\section{Double-bounce ghosts: what happens if we change the lens?}

Light that reflects twice inside a lens leaves it travelling forward again, together with the image-forming light. This page counts that ghost power and uses the count to predict how it responds to a change in the lens.

\subsection{The question}

The starting point is a model of an uncoated four-element fused silica relay lens at 193 nm. Its elements are separated by air gaps, so it has $N=8$ refracting surfaces. The glass has an assumed refractive index $n=$ 1.56, and the air has index 1.

What happens to the ghost fraction, the two-reflection power leaving the last surface divided by the power incident on the first, if we make one of these changes?

\begin{itemize}
\item[(a)] One surface receives an ideal coating with zero reflectance.
\item[(b)] All eight surfaces receive coatings that halve their reflectance.
\item[(c)] A fifth uncoated element of the same glass is added, with air on both sides.
\item[(d)] The source power is doubled.
\end{itemize}

\subsection{Premises}

Each surface reflects a fraction $R$ of the power and transmits $T=1-R$, from either side. Glass and coatings do not absorb. No path is clipped by an aperture. Interference between different paths averages to zero, so their powers add. Reflectances do not depend on power. For the bare surfaces we use the normal-incidence value
\begin{equation}
R=\left(\frac{n-1}{n+1}\right)^2 .
\label{eq:fresnel}
\end{equation}

The ghost fraction counts all two-reflection power that leaves the last surface, wherever it lands in the image plane.

\subsection{The result we need}

Number the surfaces $1,\dots,N$ in the direction of the incident light. A two-reflection path turns back at surface $j$ and turns forward again at an earlier surface $i<j$. Each pair of surfaces therefore gives one path, and there are $N(N-1)/2$ pairs.

Now follow the power along one path, with $d=j-i$. The light crosses $j-1$ surfaces before the first reflection, $d-1$ surfaces on the way back, and $N-i$ surfaces after the second reflection. The total number of crossings is
\begin{equation}
(j-1)+(d-1)+(N-i)=N-2+2d .
\label{eq:crossings}
\end{equation}
There are $N-d$ pairs with separation $d$, so the ghost fraction is
\begin{equation}
G_N(R)=R^2\sum_{d=1}^{N-1}(N-d)\,(1-R)^{N-2+2d}.
\label{eq:full}
\end{equation}
To lowest order in $NR$, every transmission factor is replaced by 1:
\begin{equation}
G_N(R)\simeq\frac{N(N-1)}{2}\,R^2 .
\label{eq:lead}
\end{equation}
Since $T<1$ for $0<R<1$, the right-hand side of \eqref{eq:lead} is also an upper bound on \eqref{eq:full}.

The next term needs the mean number of crossings per path. Averaging \eqref{eq:crossings} over all pairs gives
\begin{equation}
c_N=\frac{5N-4}{3},\qquad
G_N(R)=\frac{N(N-1)}{2}R^2\left[1-c_N R+\dots\right].
\label{eq:next}
\end{equation}

For the starting lens, \eqref{eq:fresnel} gives $R=$ 4.79\,\%. There are 28 ghost paths. The leading formula gives a ghost fraction of 6.41\,\%, while the full sum \eqref{eq:full} gives 3.61\,\%. The difference is the power that ghost light loses at its crossings, 12 per path on average.

The plot below shows the ghost fraction of a lens with $N=8$ surfaces against their common reflectance $R$, with the bare-surface value marked. The leading formula lies above the full sum and the formula with the next term lies below it, and both gaps widen as $R$ grows.

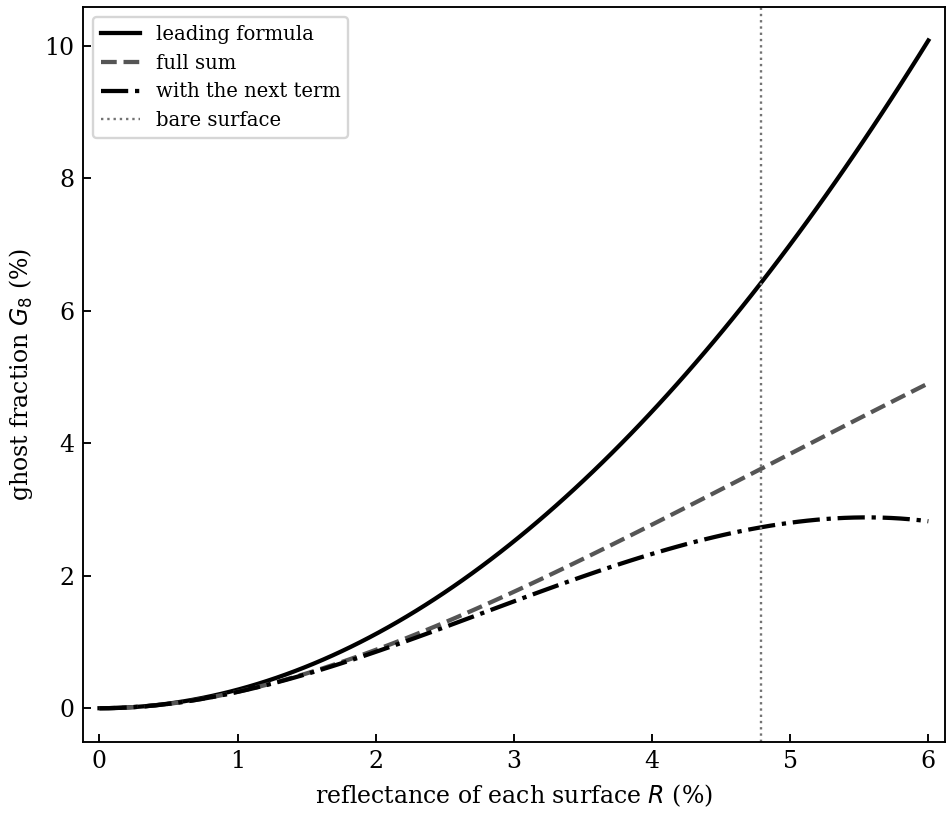

\subsection{First by reasoning}

\paragraph{(a) Coat one surface: the ghost fraction falls, by less than a quarter.}
The coated surface belonged to 7 of the 28 pairs, and those paths vanish. The leading factor is $21/28=3/4$, whichever surface we choose.

The surviving paths gain a little, because they now cross the coated surface without loss. To see what this does to the factor, average over the eight possible choices of surface. Each path involves two surfaces, so it survives in six of the eight choices. Before the gain is included, the surviving power is therefore on average $3/4$ of the original. The gain lifts the factor above $3/4$. The coated lens behaves as a seven-surface lens for every choice, so this holds for each surface separately.

\paragraph{(b) Halve every reflectance: the ghost fraction falls, to more than a quarter.}
Each path contains two reflections, so $R^2$ becomes $R^2/4$. Every crossing now transmits more, however, so the true factor lies above $1/4$.

\paragraph{(c) Add an element: the ghost fraction rises, by more than the surface count suggests.}
The number of surfaces grows by a factor $10/8$, but the number of pairs grows from 28 to 45. The leading factor is $45/28$.

The averaging argument from (a) also works here. Removing one surface from an $N$-surface lens leaves more than $(N-2)/N$ of the ghost fraction. Going from ten surfaces to eight therefore leaves more than $(8/10)(7/9)=28/45$. Read in reverse, adding the element multiplies the ghost fraction by less than $45/28$.

\paragraph{(d) Double the source power: no change.}
The ghost power doubles, and so does the incident power. Their ratio stays the same.

\subsection{Then by calculation}

Equation \eqref{eq:next} turns the signs of these corrections into sizes. If a change takes $(N,R)$ to $(N',R')$, the leading factor is multiplied, to first order in the reflectances, by
\begin{equation}
1+c_N R-c_{N'}R' .
\label{eq:correction}
\end{equation}
With $c_7=31/3$, $c_8=12$ and $c_{10}=46/3$, the three corrected factors are
\begin{align}
\text{(a)}\quad &\tfrac34\left(1+\tfrac53R\right), \\
\text{(b)}\quad &\tfrac14\left(1+6R\right), \\
\text{(c)}\quad &\tfrac{45}{28}\left(1-\tfrac{10}{3}R\right),
\end{align}
where $R$ is the reflectance of the bare surface. The table compares them with the ratios obtained from the full sum \eqref{eq:full}. The last column is the new ghost fraction from the same sum.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Leading & Corrected & Full sum & New ghost fraction \\
\hline
(a) one ideal coating & $3/4$ & 0.810 & 0.811 & 2.93\,\% \\
(b) all $R$ halved & $1/4$ & 0.322 & 0.333 & 1.20\,\% \\
(c) fifth element & $45/28$ & 1.35 & 1.38 & 4.97\,\% \\
(d) source power doubled & 1 & 1 & 1 & 3.61\,\% \\
\hline
\end{tabular}
\end{center}

All the predicted signs are confirmed. The largest relative difference between a corrected factor and the full sum is 3.4\,\%.

\subsection{How to use this for your own change}

Ask two questions, in this order.

\begin{enumerate}
\item How does the change affect the number of pairs and the product of the two reflectances? This gives the leading factor.
\item Is the mean transmission through the crossings, taken over all paths and weighted by the product of their two reflectances, higher or lower than before the change? This tells you on which side of the leading factor the answer lies.
\end{enumerate}

For example, suppose two neighbouring elements of the starting lens are joined by a transparent layer of exactly the glass index. Two reflecting surfaces disappear, leaving six surfaces and 15 pairs. The leading factor is $15/28$. By the averaging argument from (a), applied twice, the full factor is larger: 0.627.